Sign, variational bound and non-additivity of the induction energy

1. Premises and conventions

SI units are used; e is the elementary charge and k = 1/(4πε₀). A molecule, which may be a single atom, consists of particles of charge eₐ at positions rₐ, with its nuclei clamped. Its Hamiltonian H₀ has orthonormal eigenstates |n⟩ with energies Eₙ. A sum over n includes an integral over any continuum, and a prime on the sum omits n = 0. Three premises hold throughout.

(P1) The ground state |0⟩ is non-degenerate and is separated from the rest of the spectrum by a gap: Eₙ − E₀ ≥ Δ > 0 for n ≠ 0.

(P2) The surroundings are frozen sources, that is, charge distributions that neither respond to the molecule nor exchange electrons with it. Source i produces the potential φᵢ(r), and the total potential is φ = Σᵢ φᵢ. The Coulomb energy of the sources among themselves does not depend on the state of the molecule and is left out of all energies.

The interaction is then the Hermitian operator

V = Σₐ eₐ φ(rₐ) = Σᵢ Vᵢ,   with Vᵢ = Σₐ eₐ φᵢ(rₐ).   (1)

(P3) For 0 ≤ λ ≤ 1 the operator H(λ) = H₀ + λV is bounded below and has a normalisable lowest state, of energy E(λ). Near λ = 0 this state and its energy can be expanded in powers of λ.

The parameter λ scales all source charges together, and λ = 1 is their full strength.

2. The sign of the second-order energy

Write the lowest state as |0⟩ + λψ₁ + λ²ψ₂ + … and its energy as E₀ + λE⁽¹⁾ + λ²E⁽²⁾ + …, and fix the normalisation by ⟨0|ψ₁⟩ = ⟨0|ψ₂⟩ = 0. The terms in λ and λ² of the Schrödinger equation are

(H₀ − E₀)ψ₁ = (E⁽¹⁾ − V)|0⟩,   (2)

(H₀ − E₀)ψ₂ = (E⁽¹⁾ − V)ψ₁ + E⁽²⁾|0⟩.   (3)

Multiplication by ⟨0| makes both left sides vanish. Equation (2) then gives the electrostatic energy,

E_es ≡ E⁽¹⁾ = ⟨0|V|0⟩ = Σᵢ ⟨0|Vᵢ|0⟩.   (4)

This is the energy of the undistorted molecule in the potential φ. It is linear in φ, so it is additive over the sources and changes sign when all source charges are reversed.

Multiplication of (2) by ⟨n| with n ≠ 0 gives (Eₙ − E₀)⟨n|ψ₁⟩ = −⟨n|V|0⟩, so that

ψ₁ = −Σ′ₙ |n⟩⟨n|V|0⟩/(Eₙ − E₀).   (5)

Multiplication of (3) by ⟨0| gives E⁽²⁾ = ⟨0|V|ψ₁⟩. This is the second-order induction energy, for which we write W. Inserting (5) and using ⟨0|V|n⟩ = ⟨n|V|0⟩*, we find

W ≡ E_ind⁽²⁾ = −Σ′ₙ |⟨n|V|0⟩|²/(Eₙ − E₀) ≤ 0.   (6)

The inequality follows because each numerator is non-negative and, by (P1), each denominator is positive. Equality requires that every ⟨n|V|0⟩ with n ≠ 0 vanish. By completeness this means V|0⟩ = E_es|0⟩: the potential leaves the ground state undistorted. Since W is quadratic in V, it is unchanged when all source charges are reversed.

The gap also limits W from below. Replacing each denominator by Δ and using the closure relation Σ′ₙ |n⟩⟨n| = 1 − |0⟩⟨0| gives

−(⟨0|V²|0⟩ − E_es²)/Δ ≤ W ≤ 0.   (7)

The energy W can be divided into a cost and a gain. Multiplying (2) by ⟨ψ₁| shows that ⟨ψ₁|H₀ − E₀|ψ₁⟩ = −W. In the state |0⟩ + λψ₁, normalised to unity, the two parts of the Hamiltonian therefore have the expectation values

⟨H₀⟩ = E₀ − λ²W + O(λ³),   ⟨λV⟩ = λE_es + 2λ²W + O(λ³).   (8)

At second order the distortion raises the internal energy of the molecule by |W| and lowers its interaction with the sources by 2|W|.

For an excited state m the denominators in (6) become Eₙ − Eₘ. Those belonging to lower states are negative and contribute positive terms, so the proof of the sign does not carry over to excited states.

3. The variational bound

Define the fully relaxed induction energy as the energy change that remains after the electrostatic energy has been removed:

E_ind = E(1) − E₀ − E_es.   (9)

Its sign can be found without a power series. Expand any normalised state χ in the eigenstates of H = H(1). The expectation value ⟨χ|H|χ⟩ is then a mean of the eigenvalues with non-negative weights, and cannot lie below the lowest of them. This is the variational principle, ⟨χ|H|χ⟩ ≥ E(1). The choice χ = |0⟩ gives

E(1) ≤ ⟨0|H₀ + V|0⟩ = E₀ + E_es,   that is,   E_ind ≤ 0.   (10)

The relaxed interaction energy E(1) − E₀ thus lies at or below the electrostatic energy, whatever the sign of the latter, for any strength of the sources compatible with (P3). Premise (P2) enters through the use of one and the same operator V for the undistorted and the relaxed molecule.

The inequality is strict whenever W < 0. In that case ψ₁ is not zero, and η = ψ₁/‖ψ₁‖ is a normalised state orthogonal to |0⟩. Put A = E₀ + E_es. In the space spanned by |0⟩ and η the matrix elements of H are

⟨0|H|0⟩ = A,   ⟨0|H|η⟩ = W/‖ψ₁‖ ≡ v,   ⟨η|H|η⟩ ≡ A + D.

The second follows from ⟨0|H₀|η⟩ = 0 and ⟨0|V|ψ₁⟩ = W, and the third defines D. The least expectation value of H in this space is the lower eigenvalue of this matrix. Writing an eigenvalue as A + x gives the secular equation

x(x − D) − v² = 0.

The variational principle, applied to the state belonging to the lower root, yields

E_ind ≤ D/2 − √(D²/4 + v²) < 0.   (11)

The last inequality holds for either sign of D, because v ≠ 0 makes the square root larger than |D|/2.

The same principle orders the energies at different source strengths. For 0 ≤ λ ≤ 1 we have H(λ) = λH(1) + (1 − λ)H₀. Take the expectation value in the lowest state of H(λ), and bound each term on the right by its own lowest eigenvalue. The result is E(λ) ≥ λE(1) + (1 − λ)E₀. Subtraction of E₀ + λE_es gives

E(λ) − E₀ − λE_es ≥ λE_ind ≥ E_ind.   (12)

The left side is the relaxed induction energy of the weakened sources. Weakening all sources by a common factor therefore cannot lower the induction energy.

4. Several sources

Associate with source i a vector bᵢ whose components are labelled by the excited states:

bᵢ(n) = ⟨n|Vᵢ|0⟩/√(Eₙ − E₀),   n ≠ 0.

By (1) these vectors add, and (6) states that W is minus the squared length of their sum. Expanding the square gives

W = −‖Σᵢ bᵢ‖² = Σᵢ Wᵢ + Σ_(i<j) Wᵢⱼ.   (13)

Here Wᵢ = −‖bᵢ‖² ≤ 0 is the induction energy that source i would produce alone, and

Wᵢⱼ = −2 Re Σ′ₙ ⟨0|Vᵢ|n⟩⟨n|Vⱼ|0⟩/(Eₙ − E₀).   (14)

A sum over molecule–source pairs contains the Wᵢ and omits the Wᵢⱼ. Each Wᵢⱼ is a three-body energy, since it involves the molecule and two sources at once. By (5) it equals 2 Re⟨0|Vᵢ|ψ₁⟩ with ψ₁ computed for source j alone: it is the interaction of source i with the distortion caused by source j. Because (13) is quadratic, no term at this order couples the molecule to three or more sources together.

Reversing the charge of source j reverses bⱼ. This leaves Wᵢ and Wⱼ unchanged and reverses Wᵢⱼ. A non-zero cross term can therefore be given either sign.

Its size is limited by the Cauchy–Schwarz inequality, which gives |W₁₂| ≤ 2‖b₁‖‖b₂‖ = 2√(W₁W₂). For two sources it follows that

−(√|W₁| + √|W₂|)² ≤ W ≤ −(√|W₁| − √|W₂|)².   (15)

If W₁ = W₂, the total lies between 4W₁ and zero, whereas the pair sum is 2W₁. A positive cross term can cancel the pair terms, but it cannot make the total positive. Equations (6) to (15) rest on (P1) to (P3) and involve no multipole expansion.

5. The dipole form

The long-range form of the theory needs a further premise.

(P4) The charges of the molecule are confined to a sphere about the origin, and all sources lie outside that sphere.

Inside the sphere the potential has the Taylor expansion φ(r) = φ(0) − r·F + …, where F = −∇φ(0) is the field of the sources at the origin. Fields superpose, so F = Σᵢ Fᵢ. The dipole approximation consists in keeping the two terms shown. Equation (1) becomes

V = Qφ(0) − μ·F,   with Q = Σₐ eₐ and μ = Σₐ eₐrₐ.   (16)

The total charge Q is a number, so the first term has no matrix elements between |0⟩ and the excited states. Inserting the second term in (6), with s and t labelling Cartesian components, gives the dipole induction energy

W_dip = −½ Σₛₜ Fₛ αₛₜ Fₜ,   (17)

αₛₜ = 2 Re Σ′ₙ ⟨0|μₛ|n⟩⟨n|μₜ|0⟩/(Eₙ − E₀).   (18)

The real part may be taken because the imaginary part of the sum is antisymmetric in s and t and drops out of (17). The polarizability tensor αₛₜ is thus real and symmetric. Since (6) holds for every F, it has no negative eigenvalue. From (5), the induced dipole moment has the components 2 Re⟨0|μₛ|ψ₁⟩ = Σₜ αₛₜFₜ. Its energy in the field is 2W_dip, and the factor ½ in (17) accounts for the cost of distortion found in (8).

(P5) The molecule is an atom centred at the origin, with H₀ invariant under rotations and a ground state of zero angular momentum.

The tensor (18) is then unchanged by every rotation, so αₛₜ = αδₛₜ with α ≥ 0. Equation (17) reduces to

W_dip = −(α/2)|Σᵢ Fᵢ|² = −(α/2) Σᵢ |Fᵢ|² − α Σ_(i<j) Fᵢ·Fⱼ.   (19)

In the dipole approximation the cross term of two sources is therefore

W₁₂ = −α F₁·F₂.   (20)

For α > 0 it is negative when the two fields make an acute angle, zero when they are perpendicular, and positive when the angle is obtuse.

Let source i be a point charge qᵢ at the position Rᵢuᵢ, where Rᵢ is its distance and uᵢ a unit vector. Its field at the origin is Fᵢ = −kqᵢuᵢ/Rᵢ². With θ the angle that two sources subtend at the atom, so that u₁·u₂ = cos θ,

Wᵢ = −αk²qᵢ²/(2Rᵢ⁴),   W₁₂ = −αk²q₁q₂ cos θ/(R₁²R₂²).   (21)

If all distances are multiplied by a common factor, both expressions fall as its inverse fourth power. The ratio of the three-body term to the pair terms is therefore independent of the scale of the arrangement. For an atom between two charges in line, cos θ = −1: unlike charges give W₁₂ < 0 and like charges give W₁₂ > 0.

6. A centre of inversion of the sources

Suppose that the total source density satisfies ρ(−r) = ρ(r). In the Coulomb integral

φ(r) = k ∫ ρ(r′)/|r − r′| d³r′

the substitution r′ → −r′ shows that φ(−r) = φ(r). The gradient of an even function is odd, and so vanishes at the origin. Hence

F = 0   and   W_dip = 0.   (22)

This follows from (17) for any polarizability tensor and does not require (P5). The cross terms then cancel the whole sum of the dipole pair terms. The symmetry must be that of the charges, signs included. Two opposite charges at mirror-image positions have ρ(−r) = −ρ(r), and their fields at the origin are equal and add.

The vanishing of W_dip does not imply that W vanishes. To see what remains, take (P4) and (P5) with a charge q₁ at z = −R₁ and a charge q₂ at z = +R₂. Let ϑ be the polar angle of r. The generating function of the Legendre polynomials Pₗ gives, inside the sphere,

φ(r) = Σₗ cₗ |r|ˡ Pₗ(cos ϑ),   cₗ = k[(−1)ˡ q₁/R₁ˡ⁺¹ + q₂/R₂ˡ⁺¹].   (23)

Consequently V = Σₗ cₗQₗ, with the multipole operators Qₗ = Σₐ eₐ|rₐ|ˡ Pₗ(cos ϑₐ). Acting on a state of zero angular momentum, Qₗ produces a state of angular momentum l. Thus ⟨0|Qₗ|0⟩ = 0 for l ≥ 1 and E_es = Qφ(0), which is zero for a neutral atom. The excited states can be chosen to have definite angular momentum, so each couples to |0⟩ through at most one Qₗ. No products of different l survive in (6), and

W = −½ Σ_(l≥1) αₗcₗ²,   αₗ = 2 Σ′ₙ |⟨n|Qₗ|0⟩|²/(Eₙ − E₀) ≥ 0.   (24)

The term l = 1 is (19), with α₁ = α and c₁ = −F_z.

Now set R₁ = R₂ = R. For q₁ = −q₂ the coefficients of even l vanish, and each term of odd l is four times that of one charge. For q₁ = q₂ = q the coefficients of odd l vanish, and each term of even l is four times that of one charge. In this second, centrosymmetric case c₂ = 2kq/R³, and the series begins with the quadrupole term

W_quad = −2α₂k²q²/R⁶.   (25)

7. A model that can be relaxed in closed form

Consider a neutral model atom with four states: an even ground state |0⟩ at zero energy, and three odd states |x⟩, |y⟩, |z⟩ of angular momentum 1 at energy Δ. Let the interaction be −μ·F, with ⟨t|μₛ|0⟩ = dδₛₜ and d real and positive. Dipole matrix elements between states of equal parity vanish. It follows that E_es = 0, and (18) gives

α = 2d²/Δ.   (26)

The Hamiltonian is a finite matrix with a non-degenerate lowest level at λ = 0, so (P3) is satisfied. The two excited combinations perpendicular to F do not couple to |0⟩ and stay at Δ. The combination parallel to F couples to it with the matrix element −d|F|, and the two remaining eigenvalues x obey

x² − Δx − d²|F|² = 0.

Put w = α|F|²/2 = −W_dip, so that d²|F|² = wΔ by (26). The lower root is the relaxed induction energy,

E_ind = Δ/2 − √(Δ²/4 + wΔ).   (27)

It is negative for every F ≠ 0 and zero for F = 0. It attains the bound (11), with D = Δ and v = −d|F|, because the relaxed state lies in the space spanned by |0⟩ and ψ₁. The upper root is Δ − E_ind = Δ + w + …, so this excited state is raised by the field, as the discussion after (8) allows.

Dividing the quadratic equation by Δ and setting x = E_ind gives

E_ind = W_dip + E_ind²/Δ.   (28)

In this model, therefore, W_dip ≤ E_ind ≤ 0. The second-order energy lies below the relaxed one, which shows that the upper bound (10) cannot in general be sharpened by adding W to its right side.

8. Numerical illustration: Zn between Na⁺ and Cl⁻

Represent a Zn atom by the four-state model, with an assumed polarizability volume kα = 6 Å³ and an assumed excitation energy Δ = 6 eV. Represent the ions by frozen point charges, Na⁺ by +e at z = −R and Cl⁻ by −e at z = +R, with R = 5 Å. All the results below belong to this model. By (26) its transition dipole is d = 1.12 e Å, and its electrostatic energy is zero.

The field of Na⁺ at the atom points away from the cation, and that of Cl⁻ points towards the anion. Both lie along +z, and each has the magnitude ke/R² = 5.76 V/nm. The total field is 11.5 V/nm, and the dipole it induces to first order is α|F| = 0.480 e Å. From (21), with q₁q₂ = −e² and cos θ = −1,

W₁ = W₂ = -69.1 meV,   W₁₂ = -138.2 meV.

The table lists these terms, their sum (19) and the relaxed energy (27). Its last row is the centrosymmetric arrangement obtained by replacing Cl⁻ with a second Na⁺. All energies are in meV.

Arrangement | Pair terms | Cross term | W_dip | E_ind
Zn with either ion alone | -69.1 | none | -69.1 | -68.3
Na⁺ Zn Cl⁻ | -138.2 | -138.2 | -276.5 | -264.8
Na⁺ Zn Na⁺ | -138.2 | +138.2 | 0 | 0

For Na⁺ Zn Cl⁻ the second-order energy is four times that of one ion and twice the pair sum, so it reaches the lower limit in (15). The relaxed energy lies below the electrostatic value of zero, as (11) requires, and above W_dip by E_ind²/Δ = 11.7 meV, as (28) requires. The non-additivity survives relaxation: the relaxed energy with both ions, less the two relaxed energies with one ion each, is -128.1 meV.

For Na⁺ Zn Na⁺ the pair terms are the same, but the fields cancel and W_dip reaches the upper limit in (15). Adding the second cation thus raises the dipole induction energy from -69.1 meV to zero. If the model is extended by states of angular momentum 2, with an assumed quadrupole polarizability given by kα₂ = 10 Å⁵, equation (25) leaves this arrangement with W_quad = -18.4 meV. For Na⁺ Zn Cl⁻ the coefficient c₂ is zero, so the added states contribute nothing at second order and the induction energy at that order remains -276.5 meV.

The charge q₂ at z = +R is varied continuously in the figure, which shows the energies of the four-state model with Na⁺ held at z = −R, R = 5 Å, kα = 6 Å³ and Δ = 6 eV. The cross term changes sign with q₂, so W_dip lies below the pair sum for unlike charges and above it for like charges, but it never becomes positive and touches zero only at q₂ = +e, where the fields cancel. The relaxed energy E_ind stays between W_dip and zero, as (28) requires, and departs from W_dip most where the total field is strongest.

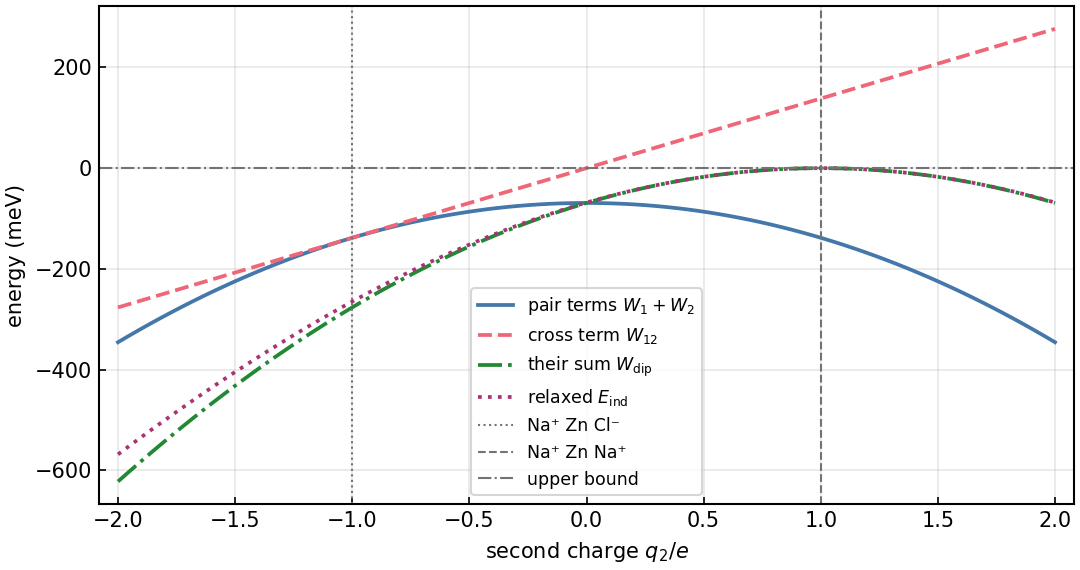

